# Why does slowing fast additive exchange roughen a kinetic Monte Carlo film?

**Question.** I simulate electroless nickel growth on independent columns. A stabiliser molecule adsorbs on a bare column at rate $a$ and desorbs at rate $b$. A bare column grows at speed $v_0$, a covered one at speed $v_1$. Exchange events use up most of my run, so I want to divide both $a$ and $b$ by the same factor $s>1$. The coverage stays the same, so the mean growth should too. What happens to the height variance, and can I calculate the bias?

---

**Answer.** The mean growth rate is unchanged, but the part of the variance caused by stabiliser exchange grows $s$ times faster at long times. Each column keeps its speed $s$ times longer before switching, so fewer independent fast and slow periods average out.

## Premises and notation

1. Columns are independent and statistically identical. The state of a column is $n(t)=0$ (bare) or $n(t)=1$ (covered).
2. The state is a Markov process with constant rates: $0\to1$ at rate $a>0$, and $1\to0$ at rate $b>0$. Neither rate depends on height.
3. The height $H$ starts at zero and obeys $\dot H=v_0+\Delta\,n(t)$, with $\Delta=v_1-v_0\neq0$. Growth is smooth for now; atomic steps are added below.
4. The coverage is stationary from $t=0$.

I write $k=a+b$ and $p=a/k$. "Variance" means the variance of the height of one column over realisations. For $N\ge2$ independent columns, this equals the expected value of the sample variance $\frac{1}{N-1}\sum_i(H_i-\bar H)^2$, where $\bar H$ is the average over columns.

## Step 1: coverage and mean height

The probability $P(t)$ that a column is covered obeys

$$\dot P=a(1-P)-bP=a-kP .$$

Its solution is

$$P(t)=p+[P(0)-p]\,e^{-kt}.$$

The stationary value is therefore $p$, and premise 4 sets $P(0)=p$. Averaging premise 3 gives

$$\langle H(t)\rangle=\bar v\,t,\qquad \bar v=(1-p)v_0+p\,v_1 .$$

## Step 2: memory of the column state

Since $n$ is 0 or 1, the product $n(t')\,n(t'+\tau)$ equals 1 when the column is covered at both times, and 0 otherwise. The column is covered at $t'$ with probability $p$. Given that, the solution of step 1 with $P(0)=1$ gives the probability that it is covered a time $\tau\ge0$ later:

$$\langle n(t')\,n(t'+\tau)\rangle=p\left[p+(1-p)e^{-k\tau}\right].$$

Subtracting $\langle n\rangle^2=p^2$ leaves the covariance

$$C(\tau)=p(1-p)\,e^{-k\tau}.$$

The memory time is $1/k$: both rates contribute to forgetting the initial state.

## Step 3: height variance

The constant $v_0$ does not fluctuate, so

$$V(t)=\operatorname{Var}H(t)=\Delta^2\int_0^t\!\!\int_0^t C(|t'-t''|)\,dt'\,dt''.$$

The integrand depends on the lag $\tau=|t'-t''|$ alone. For a given lag, the earlier time runs over an interval of length $t-\tau$, and the two possible orderings give a factor 2:

$$V(t)=2p(1-p)\Delta^2\int_0^t(t-\tau)e^{-k\tau}\,d\tau .$$

The two pieces of the integral are

$$t\int_0^t e^{-k\tau}d\tau=\frac{t(1-e^{-kt})}{k},\qquad
\int_0^t\tau e^{-k\tau}d\tau=\frac{1-e^{-kt}}{k^2}-\frac{t\,e^{-kt}}{k}.$$

In their difference the terms with $t\,e^{-kt}$ cancel, and

$$\boxed{V(t)=\frac{2p(1-p)\Delta^2}{k^2}\left[kt-1+e^{-kt}\right]}$$

Dividing the bracket by $kt$ gives $1-(1-e^{-kt})/(kt)$, which tends to 1 as $kt\to\infty$. The long-time law is therefore

$$V(t)\simeq D\,t,\qquad D=\frac{2p(1-p)(v_1-v_0)^2}{a+b}.$$

## Step 4: slow both rates

Replace $a$ by $a/s$ and $b$ by $b/s$. Then $p$ and $\bar v$ are unchanged, while $k$ becomes $k/s$. Hence

$$\langle H_s(t)\rangle=\langle H(t)\rangle,\qquad D_s=sD .$$

At long times, the variance is inflated by $s$ and the root-mean-square width by $\sqrt s$.

**At finite time the factor lies between 1 and $s$.** Let $g(k)=\int_0^t(t-\tau)e^{-k\tau}d\tau$, so that the variance ratio is $V_s/V=g(k/s)/g(k)$.

- The integrand decreases with $k$ for $0<\tau<t$. Thus $g(k/s)>g(k)$, and the ratio exceeds 1.
- From step 3, $k\,g(k)=t\,[1-\varphi(kt)]$ with $\varphi(x)=(1-e^{-x})/x=\int_0^1e^{-xu}du$. Since $\varphi$ decreases with $x$, $k\,g(k)$ increases with $k$. Thus $(k/s)\,g(k/s)<k\,g(k)$, and the ratio is below $s$.

The ratio approaches $s$ once $kt/s\gg1$, so the *slowed* process must have run for many of its memory times $s/k$.

**If every column starts bare,** premise 4 fails. Step 1 with $P(0)=0$ then gives

$$\langle H(t)\rangle=\bar v\,t-\frac{p\Delta}{k}\left(1-e^{-kt}\right).$$

Slowing preserves the long-time slope $\bar v$, but multiplies the long-time offset $-p\Delta/k$ by $s$. Drawing the initial states with probability $p$ removes this offset.

## Step 5: add discrete deposition

Now let a column grow by steps of height $d$, at rate $v_0/d$ when bare and $v_1/d$ when covered, with both speeds non-negative. Deposition does not change $n$.

For a given history of $n$, the number $M$ of steps is Poisson distributed with mean $H/d$, where $H$ is the smooth height used above. A Poisson variable has variance equal to its mean, so the law of total variance gives

$$\operatorname{Var}(dM)=d^2\left\langle\frac{H}{d}\right\rangle+\operatorname{Var}H
=d\,\bar v\,t+V(t).$$

The first term does not contain $k$ and is not inflated. The long-time factor for the *total* variance is therefore

$$\frac{d\,\bar v+sD}{d\,\bar v+D},$$

which is smaller than $s$ when $d\,\bar v>0$.

## Step 6: what the saving costs

The expected number of exchange events per column, counting adsorptions and desorptions, is

$$E=[a(1-p)+bp]\,t=2p(1-p)\,k\,t .$$

Multiplying by the long-time exchange variance gives

$$E\cdot Dt=\left[2p(1-p)\Delta\,t\right]^2 ,$$

which does not depend on $s$. Cutting the number of exchange events by $s$ is paid for by $s$ times the exchange variance.

The bias can also be removed from the long-time variance. Its growth rate $G(s)=d\,\bar v+sD$ is linear in $s$, so runs at two different slowdowns $s_1$ and $s_2$ determine the unslowed value:

$$G(1)=G(s_1)-(s_1-1)\,\frac{G(s_2)-G(s_1)}{s_2-s_1}.$$

## Numerical illustration: stabiliser exchange in an electroless nickel model

Take assumed speeds $v_0=$ 5 nm/s and $v_1=$ 1 nm/s, assumed rates $a=$ 2000 s⁻¹ and $b=$ 8000 s⁻¹, and an assumed step height $d=$ 0.2 nm. The run simulates 600 s of plating, with slowdown $s=$ 1000. The results belong to this model.

The coverage is $p=$ 0.200, and the mean speed is 4.20 nm/s. Both runs have a mean thickness of 2520 nm. Even the slowed run has $kt/s=$ 6000, so the long-time condition is met.

| Quantity per column | Original rates | Slowed rates |
|---|---|---|
| Expected exchange events | 1.92 × 10⁶ | 1920 |
| Exchange variance $V$ (nm²) | 0.307 | 307 |
| Width from exchange, $\sqrt V$ (nm) | 0.554 | 17.5 |
| Step variance $d\,\bar v\,t$ (nm²) | 504 | 504 |
| Total width (nm) | 22.5 | 28.5 |

The full finite-time formula gives an exchange-variance ratio of 999.83, just below $s$. The total variance rises by a factor of 1.61, because the step variance is the same in both runs. The slowdown leaves the mean thickness intact but raises the total width from 22.5 nm to 28.5 nm.

Slowdown $s$ is varied in the plot, which shows the two parts of the height variance and their sum after 600 s of plating, with the speeds, the original rates $a$ and $b$, and the step height held at the values above. The exchange variance rises in proportion to $s$ while the step variance stays constant, and the two are equal near $s=$ 1640. Well below this crossing the total hardly changes; well above it, the total follows the exchange variance.

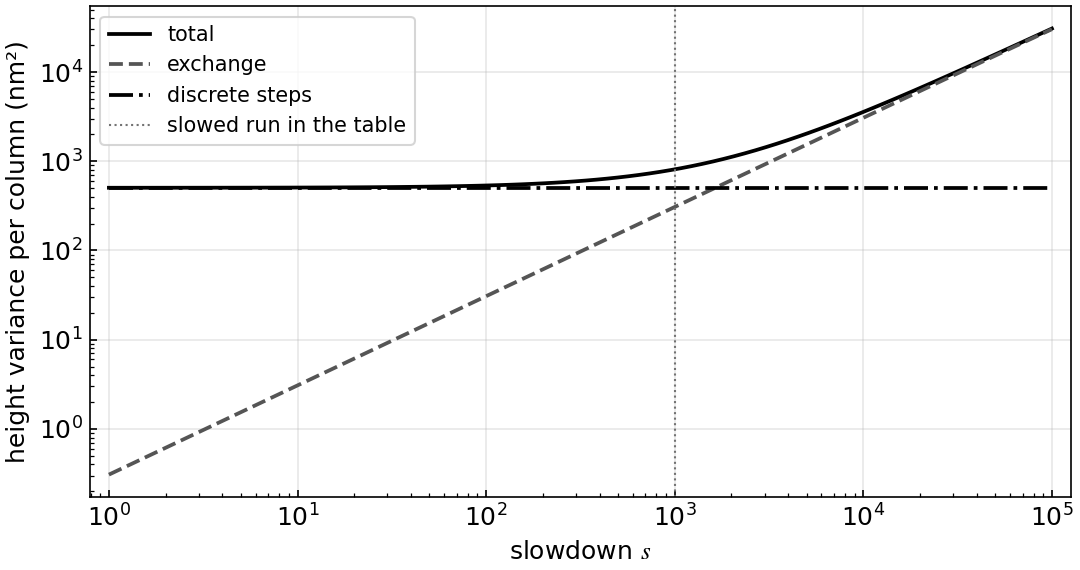

